MEAN GROWTH STRESS IN A PARABOLICALLY GROWING OXIDE: LIMITS AND SCALING

1. The model and its conventions

A planar oxide grows on silicon in steam at 1100 °C. Oxidation starts on bare silicon at t = 0, and the thickness follows x(t) = √(B t) with constant B. New oxide forms at the silicon interface and pushes older oxide outward.

Tensile stress is positive. Every new layer is born with the same equal-biaxial in-plane stress s0; for compressive growth stress s0 is negative. The outer surface is free, so the stress normal to the film is zero. The temperature is constant, the substrate is rigid, and each layer keeps its in-plane dimensions and the thickness it had at birth.

The oxide is a Maxwell solid with constant shear viscosity η and biaxial elastic modulus M. Its viscous flow conserves volume. For in-plane stress σ the mean normal stress is 2σ/3, so the in-plane deviatoric stress is σ/3 and the viscous strain rate is σ/(6η). Fixed in-plane strain then requires

(dσ/dt)/M + σ/(6η) = 0.

Hence σ decays as exp(−age/τ), with τ = 6η/M.

Pause and predict: which of s0, B, τ and t can enter the ratio of mean stress to birth stress?

2. Dimensional analysis

Let σ̄ be the thickness-averaged stress. Among s0, B, τ and t, s0 alone contains a mass, and of the other three B alone contains a length. The dimensionless ratio σ̄/s0 can therefore depend on neither s0 nor B. One dimensionless time remains:

θ = t/τ, σ̄ = s0 g(θ).

At fixed time, B drops out of the mean stress. At a fixed final thickness X it returns, because t = X²/B:

θ = X²/(Bτ).

The length √(Bτ) is thus the thickness scale of the problem. The film force per unit width, N = σ̄x, has the scale s0√(Bτ).

3. Finding the function

The layers born between t′ and t′ + dt′ have thickness √B dt′/(2√t′). Weighting their surviving stress by this thickness gives

σ̄ = [s0/(2√t)] ∫₀ᵗ exp[−(t − t′)/τ] dt′/√t′.

Pause and predict: which substitution removes the singularity at t′ = 0?

Set t′ = τu². Then dt′/√t′ = 2√τ du, and with y = √(t/τ)

σ̄ = s0 √(τ/t) F(y), F(y) = exp(−y²) ∫₀ʸ exp(u²) du.

F is Dawson's function. Since y² = θ, the scaling function is g = F(√θ)/√θ. Putting u = yv gives a form suited to limits:

g(θ) = ∫₀¹ exp[−θ(1 − v²)] dv.

Differentiating F gives F′ = 1 − 2yF. In terms of g this reads

2θ dg/dθ + (1 + 2θ)g = 1.

Inserting a power series with g(0) = 1 makes each coefficient equal to the previous one times −2/(2n + 1). The sum is the confluent hypergeometric function ₁F₁(1; 3/2; −θ).

4. Short time, or slow relaxation

Pause and predict: does the first loss of mean stress equal θ, as it would if all the oxide had been born at t = 0?

The series gives

σ̄ = s0 [1 − 2θ/3 + 4θ²/15 − …], θ → 0.

The coefficient is 2/3 because the thickness-weighted mean age is 2t/3: the average of t′ = tv² over 0 < v < 1 is t/3. For each parameter this regime means:

• small t at fixed τ: σ̄ = s0(1 − 2t/(3τ));
• large τ, hence large η at fixed M: the same form, with the loss proportional to 1/η;
• large B at fixed thickness X: σ̄ = s0[1 − 2X²/(3Bτ)].

5. Long time, or fast relaxation

Let p = 1 − v², which is the age of a layer divided by t. Then

g = ½ ∫₀¹ exp(−θp) (1 − p)^(−1/2) dp.

For large θ the young layers near p = 0 control the integral. Watson's lemma permits the expansion (1 − p)^(−1/2) = 1 + p/2 + 3p²/8 + … and integration term by term from zero to infinity:

σ̄ = s0 [τ/(2t)] [1 + τ/(2t) + 3τ²/(4t²) + …], θ → ∞.

Pause and predict: each layer relaxes exponentially, so why does the mean fall as a power of time?

Growth keeps supplying fresh stressed oxide. A layer at distance z from the silicon was born when the thickness was X − z. Its age is (2Xz − z²)/B. For z much smaller than X, its stress is s0 exp(−z/δ), with

δ = Bτ/(2X).

This stressed skin is the growth rate B/(2X) multiplied by τ. Its force is s0δ, and division by X returns s0τ/(2t). If growth stops while the temperature is held, the supply ends and the whole mean stress decays as exp(−hold time/τ).

The parameter limits are:

• large t at fixed τ: σ̄ falls as 1/t;
• small τ at fixed t: σ̄ is proportional to τ, and hence to η at fixed M;
• small B at fixed X: σ̄ = s0 Bτ/(2X²), with relative first correction Bτ/(2X²).

The birth stress s0 has no crossover of its own: the model is linear, so σ̄ is proportional to s0 in both regimes.

6. Where are the crossovers?

Different questions give different crossover times.

Intersection of leading laws. Setting s0 = s0τ/(2t) gives t = τ/2.

Half of the birth stress. Solving g = 1/2 gives θ = 1.13.

Change of exponent. Define the local exponent m by m = −d ln g/d ln θ. The differential equation gives

m = θ + 1/2 − 1/(2g).

It tends to 0 at short time and to 1 at long time. The midpoint m = 1/2 requires g = 1/(2θ), which occurs at θ = 0.854.

Pause and predict: what happens to the film force at that midpoint?

The force is N = s0√(Bτ) F(y). Its magnitude is stationary when F′ = 0, or F = 1/(2y), which is the same condition. At any stationary point F″ = −2F < 0, so each one is a maximum. Two maxima would need a minimum between them; hence there is a single peak. Its height is |s0|√(Bτ)/(2y), evaluated at y² = 0.854.

At this peak the full function meets the leading late law, although the late regime has not yet been reached. At θ = 2 the ratio of the full function to that law is 1.28. With a tolerance p = 0.05, the ratio has returned to 1 + p at θ = 11.7. On the early side, g has fallen to 1 − p at θ = 0.0773. The first corrections alone estimate these positions as 1/(2p) and 3p/2.

The comparison of g with its leading laws, 1 and 1/(2θ), is plotted on logarithmic axes, with vertical lines at the two tolerance points for p = 0.05. The full function drops away from the early law, crosses the late law at θ = 0.854, and then approaches it from above.

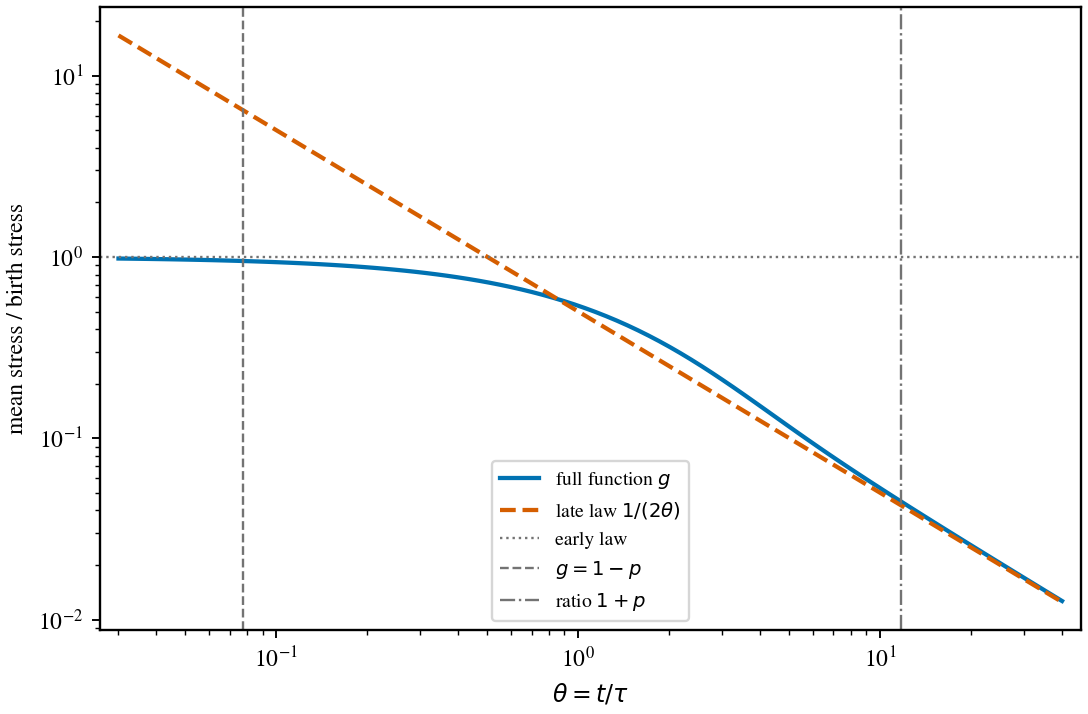

Compare the full function with the two-term forms:

θ = 0.05: g = 0.967; early form 0.967; late form 110
θ = 0.5: g = 0.725; early form 0.667; late form 2
θ = 1: g = 0.538; early form 0.333; late form 0.750
θ = 5: g = 0.116; early form −2.33; late form 0.110
θ = 50: g = 0.0101; early form −32.3; late form 0.0101

Here the early form is 1 − 2θ/3 and the late form is 1/(2θ) + 1/(4θ²).

7. Numbers for a steam-oxidation model

Take a growth time of 3600 s at 1100 °C. The following parameters are assumed: B = 140 nm²/s, η = 10¹² Pa s, M = 85 GPa and s0 = −300 MPa. The results belong to this model.

Pause and predict: is the film near its force peak, or well into the late regime?

The relaxation time is τ = 6η/M = 70.6 s, so θ = 51. This lies beyond the late tolerance point found above. The final thickness is 710 nm, while √(Bτ) is 99.4 nm.

The mean stress follows in steps:

• leading late law: −2.94 MPa;
• with the first correction: −2.97 MPa;
• full function: −2.97 MPa.

The local exponent is m = 1.01. The skin thickness is δ = 6.96 nm. New oxide at the interface still carries −300 MPa, while the mean stress is 0.99 % of this birth stress.

The compressive force has magnitude 2.11 N/m at the end of growth. Its peak was 16.1 N/m, reached at t = 60.3 s.

8. Temperature as a scaling parameter

Suppose that over some temperature interval B varies as exp[−Q_B/(kB T)], τ varies as exp[Q_τ/(kB T)], and s0 stays constant, where T is the absolute temperature and Q_B and Q_τ are positive constants.

Pause and predict: must a hotter process give a lower mean stress at the same thickness?

In the late regime at fixed time, σ̄ is proportional to τ, so its magnitude falls as T rises. At fixed thickness it is proportional to Bτ, and therefore to exp[(Q_τ − Q_B)/(kB T)]. Heating lowers its magnitude if Q_τ > Q_B. If Q_τ < Q_B, the shorter growth time outweighs the faster relaxation and the magnitude rises. The crossover thickness √(Bτ) varies with half that exponent.

9. Two checks to work yourself

Check A. How long must the model film grow for its mean stress to reach −2 MPa?

Invert the late expansion. Since 1/g = 2θ − 1 + O(1/θ),

t ≈ τ [s0/(2σ̄) + 1/2].

The result is 5330 s. The added τ/2 comes from the first correction.

Check B. Keep the growth time and the other parameters, but assume η = 10¹⁵ Pa s. Which limit applies?

Now θ = 0.0510, below the early tolerance point. The two-term early law gives σ̄ = −290 MPa. The thickness is unchanged: in this model viscosity alters the stress and leaves B untouched.